# Chern number of a two-band model: why $\mathbf d$ must be normalised

## Model and conventions

The Qi–Wu–Zhang (QWZ) model describes non-interacting electrons on a clean square lattice:

$$H(\mathbf k)=\varepsilon\,\mathbf d(\mathbf k)\cdot\boldsymbol\sigma,\qquad \mathbf d=(\sin k_x,\ \sin k_y,\ u+\cos k_x+\cos k_y).\tag{1}$$

Here $\varepsilon>0$ is an energy, $u$ is a real parameter and $\boldsymbol\sigma$ are the Pauli matrices. The wave vector is measured in units of the inverse lattice spacing $1/\ell$. Integrals run over the zone $-\pi<k_x,k_y\le\pi$, and $\partial_x$ means $\partial/\partial k_x$.

The bands are $\pm\varepsilon|\mathbf d|$. Both $d_x$ and $d_y$ vanish at four points, $\Gamma=(0,0)$, $X=(\pi,0)$, $Y=(0,\pi)$ and $M=(\pi,\pi)$, where $d_z$ equals $u+2$, $u$, $u$ and $u-2$. The gap therefore closes at $u=-2,0,2$, and we exclude these values.

For the normalised lower-band spinor $|\chi\rangle$ define

$$\boldsymbol{\mathcal A}=i\langle\chi|\nabla_{\mathbf k}\chi\rangle,\qquad \Omega=\partial_x\mathcal A_y-\partial_y\mathcal A_x,\qquad C=\frac1{2\pi}\int\Omega\,d^2k .$$

At zero temperature, with the Fermi level in the gap and $j_x=\sigma_{xy}E_y$, the Thouless–Kohmoto–Nightingale–den Nijs formula gives $\sigma_{xy}=-Ce^2/h$.

## A wrong attempt

**The following attempt contains a faulty line, and its conclusion is wrong.**

**Line 1.** The Chern number is the signed solid angle swept by the direction of $\mathbf d$, divided by $4\pi$.

**Line 2.** Take the element of solid angle to be $T\,d^2k$, so that

$$C_{\rm wrong}=\frac1{4\pi}\int T\,d^2k,\qquad T=\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d).$$

**Line 3.** The derivatives are $\partial_x\mathbf d=(\cos k_x,0,-\sin k_x)$ and $\partial_y\mathbf d=(0,\cos k_y,-\sin k_y)$. Their cross product is $(\sin k_x\cos k_y,\ \cos k_x\sin k_y,\ \cos k_x\cos k_y)$, which gives

$$T=\cos k_x+\cos k_y+u\cos k_x\cos k_y .$$

**Line 4.** Each term contains a cosine that integrates to zero over its period. Hence $C_{\rm wrong}=0$ for every $u$, and the model would have no Hall conductance.

## The symptom

Zero is an integer, so a check for quantisation does not expose the error. Two other checks do.

**The integrand depends on an arbitrary scale.** Replacing $\mathbf d$ by $\lambda\mathbf d$ and $\varepsilon$ by $\varepsilon/\lambda$, with $\lambda>0$, leaves $H$ unchanged but multiplies $T$ by $\lambda^3$. The Berry curvature is fixed by the eigenstates, so it cannot be $T/2$.

**The supposedly trivial insulator has a chiral edge state.** Keep the lattice columns $n=1,2,\dots$ along $x$, set $\psi_0=0$ and write $\mu=u+\cos k_y$. Equation (1) becomes

$$\frac{(H\psi)_n}{\varepsilon}=\frac{\sigma_z-i\sigma_x}{2}\psi_{n+1}+\frac{\sigma_z+i\sigma_x}{2}\psi_{n-1}+(\mu\sigma_z+\sin k_y\,\sigma_y)\psi_n .$$

The spinor $\xi=(1,i)^{\mathsf T}$ obeys $\sigma_y\xi=\xi$ and $(\sigma_z+i\sigma_x)\xi=0$. Thus $\psi_n=(-\mu)^{n-1}\xi$ is an eigenstate of energy $\varepsilon\sin k_y$, normalisable for $|\mu|<1$. For $-2<u<0$ this condition holds at $k_y=0$ and fails at $k_y=\pi$, so the branch crosses zero energy once.

There is no other crossing. Since $\sigma_y$ anticommutes with $\sigma_x$ and $\sigma_z$, zero energy requires $\sin k_y=0$, and the zero modes can then be chosen as eigenstates of $\sigma_y$. Those with eigenvalue $+1$ obey $\psi_{n+1}=-\mu\psi_n$, the solution above. Those with eigenvalue $-1$ obey $\mu\psi_n+\psi_{n-1}=0$, which with $\psi_0=0$ forces $\psi=0$.

By the bulk–boundary correspondence, one unpaired crossing means $|C|=1$. This contradicts line 4.

## The faulty line

The fault is in **line 2**: solid angle is area on the unit sphere, and $\mathbf d$ is not a unit vector. Write $\mathbf d=|\mathbf d|\,\hat{\mathbf d}$, so that

$$\partial_j\mathbf d=(\partial_j|\mathbf d|)\,\hat{\mathbf d}+|\mathbf d|\,\partial_j\hat{\mathbf d}.$$

The parts along $\hat{\mathbf d}$ drop out of the triple product, leaving

$$T=|\mathbf d|^3\;\hat{\mathbf d}\cdot(\partial_x\hat{\mathbf d}\times\partial_y\hat{\mathbf d}).\tag{2}$$

Line 2 thus weights each element of solid angle by $|\mathbf d|^3$. This weight varies across the zone, so no constant prefactor can repair the result.

The quantity $\tfrac13T\,d^2k$ is the signed volume of the thin cone from the origin to a patch of the closed surface $\mathbf d(\mathbf k)$. Therefore $C_{\rm wrong}$ is the signed volume enclosed, divided by the volume of the unit ball. Changing $u$ shifts the surface rigidly along $z$ and leaves the enclosed volume unchanged. This is why the attempt misses the transitions at which the surface passes through the origin.

## The mended derivation

Put $\hat{\mathbf d}=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$. The lower-band spinor and its connection are

$$|\chi\rangle=\begin{pmatrix}e^{-i\phi}\sin(\theta/2)\\-\cos(\theta/2)\end{pmatrix},\qquad \boldsymbol{\mathcal A}=\sin^2\frac\theta2\;\nabla_{\mathbf k}\phi .$$

Taking the curl gives

$$\Omega=\tfrac12\sin\theta\,(\partial_x\theta\,\partial_y\phi-\partial_y\theta\,\partial_x\phi)=\tfrac12\,\hat{\mathbf d}\cdot(\partial_x\hat{\mathbf d}\times\partial_y\hat{\mathbf d}).$$

With (2), the corrected line 2 reads

$$C=\frac1{4\pi}\int\hat{\mathbf d}\cdot(\partial_x\hat{\mathbf d}\times\partial_y\hat{\mathbf d})\,d^2k=\frac1{4\pi}\int\frac{T}{|\mathbf d|^3}\,d^2k .\tag{3}$$

To evaluate it, note that $|\chi\rangle$ is smooth and periodic except where $\theta=\pi$. This happens at those points $K\in\{\Gamma,X,Y,M\}$ that have $d_z(K)<0$. To first order in the displacement from $K$,

$$(d_x,d_y)=(\cos K_x\,\delta k_x,\ \cos K_y\,\delta k_y).$$

On a small anticlockwise circle, $\phi$ therefore advances by $2\pi\eta_K$, with $\eta_K=\cos K_x\cos K_y$. This is $+1$ at $\Gamma$ and $M$, and $-1$ at $X$ and $Y$.

Remove a small disc around each singular point and apply Stokes' theorem to the rest of the zone, whose boundary runs clockwise around the discs. As the discs shrink, $\sin^2(\theta/2)\to1$ on their rims, and each contributes $-2\pi\eta_K$. Hence

$$C=-\sum_{K:\,d_z(K)<0}\eta_K=\frac12\sum_K\eta_K\operatorname{sgn}d_z(K),$$

where the second form uses $\sum_K\eta_K=0$. Inserting the four values of $d_z$ gives

$$\boxed{C(u)=\tfrac12\left[\operatorname{sgn}(u+2)-2\operatorname{sgn}u+\operatorname{sgn}(u-2)\right]}\tag{4}$$

| Range | Points with $d_z<0$ | $C$ | $C_{\rm wrong}$ |
|---|---|---|---|
| $u<-2$ | $\Gamma,X,Y,M$ | $0$ | $0$ |
| $-2<u<0$ | $X,Y,M$ | $+1$ | $0$ |
| $0<u<2$ | $M$ | $-1$ | $0$ |
| $u>2$ | none | $0$ | $0$ |

The second row agrees with the single edge branch found above.

## Size of the error in a Mn-doped HgTe well

Model the well by two decoupled blocks, each with a heavy-hole-like subband ($\sigma_z=+1$) and an electron-like subband ($\sigma_z=-1$). At small wave vector $\mathbf q=\mathbf k/\ell$,

$$h_\pm=A(\pm q_x\sigma_x+q_y\sigma_y)+(m_\pm-Bq^2)\sigma_z,\qquad m_\pm=m_0\pm G .$$

The exchange term $G$ comes from Mn moments polarised along the well normal; at $G=0$ the blocks are time-reversed partners. The model omits terms proportional to the unit matrix and orbital magnetic fields, and its Fermi level lies at zero energy. A block is inverted when its $m_\pm$ is positive.

We assume $A$ = 0.4 eV nm, $B$ = 0.8 eV nm², $m_0$ = −5 meV and $G$ = 8 meV. The numbers below belong to this model well.

Put the blocks on a grid by replacing $q_j\to\sin k_j/\ell$ in the linear terms and $q^2\to2(2-\cos k_x-\cos k_y)/\ell^2$. Choosing $\ell=2B/A$ = 4 nm turns $h_+$ into (1), with $\varepsilon=A/\ell$ = 100 meV and $u_\pm=m_\pm/\varepsilon-2$. In $h_-$ the sign of $d_x$ is reversed, which reverses $T$. The well therefore has $C_{\rm well}=C(u_+)-C(u_-)$.

| Block | $m_\pm$ (meV) | $u_\pm$ | Chern number | Wrong attempt |
|---|---|---|---|---|
| $h_+$, inverted | 3 | −1.97 | $+1$ | $0$ |
| $h_-$, normal | −13 | −2.13 | $0$ | $0$ |

Numerical integration of (3) at $u_+$ gives 1.0000, in agreement with (4). Thus $C_{\rm well}=1$ and $\sigma_{xy}=-e^2/h$ = −3.87 × 10⁻⁵ S. The wrong attempt gives zero and misses the whole Hall conductance.

Locally, the faulty curvature $T/2$ is $|\mathbf d|^3$ times the true one. At $\Gamma$ in the inverted block, the true curvature in physical units is $\ell^2\Omega=A^2/2m_+^2$ = 8890 nm². The faulty value is 0.240 nm², which is 2.70 × 10⁻⁵ times as large. At $M$, where the curvature is negative, the slip multiplies it by 62.6. The weight $|\mathbf d|^3$ suppresses the positive curvature at the inverted gap and inflates the negative curvature at the zone corner, so that a total Berry flux of $2\pi$ is replaced by zero.

The tall peak of the true curvature at $\Gamma$ is absent from the faulty one, as the logarithmic plot of their magnitudes along the zone diagonal shows for the inverted block, with $u_+$ = −1.97 and $\ell$ = 4 nm. The curves cross where $|\mathbf d|=1$, and from there to $M$ the faulty magnitude is the larger. Both curvatures change sign at the dip at $k_x=k_y=\pi/2$, so the whole negative part of the diagonal is overweighted.

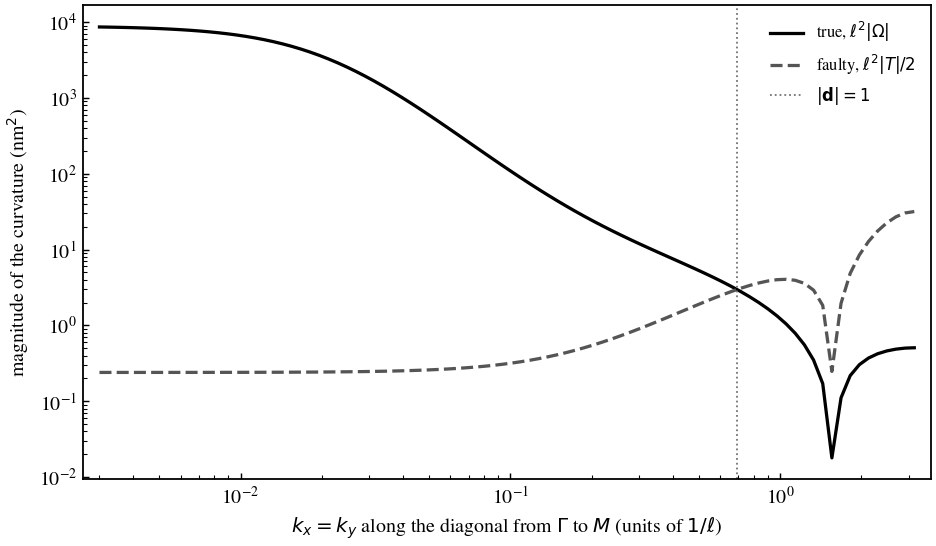

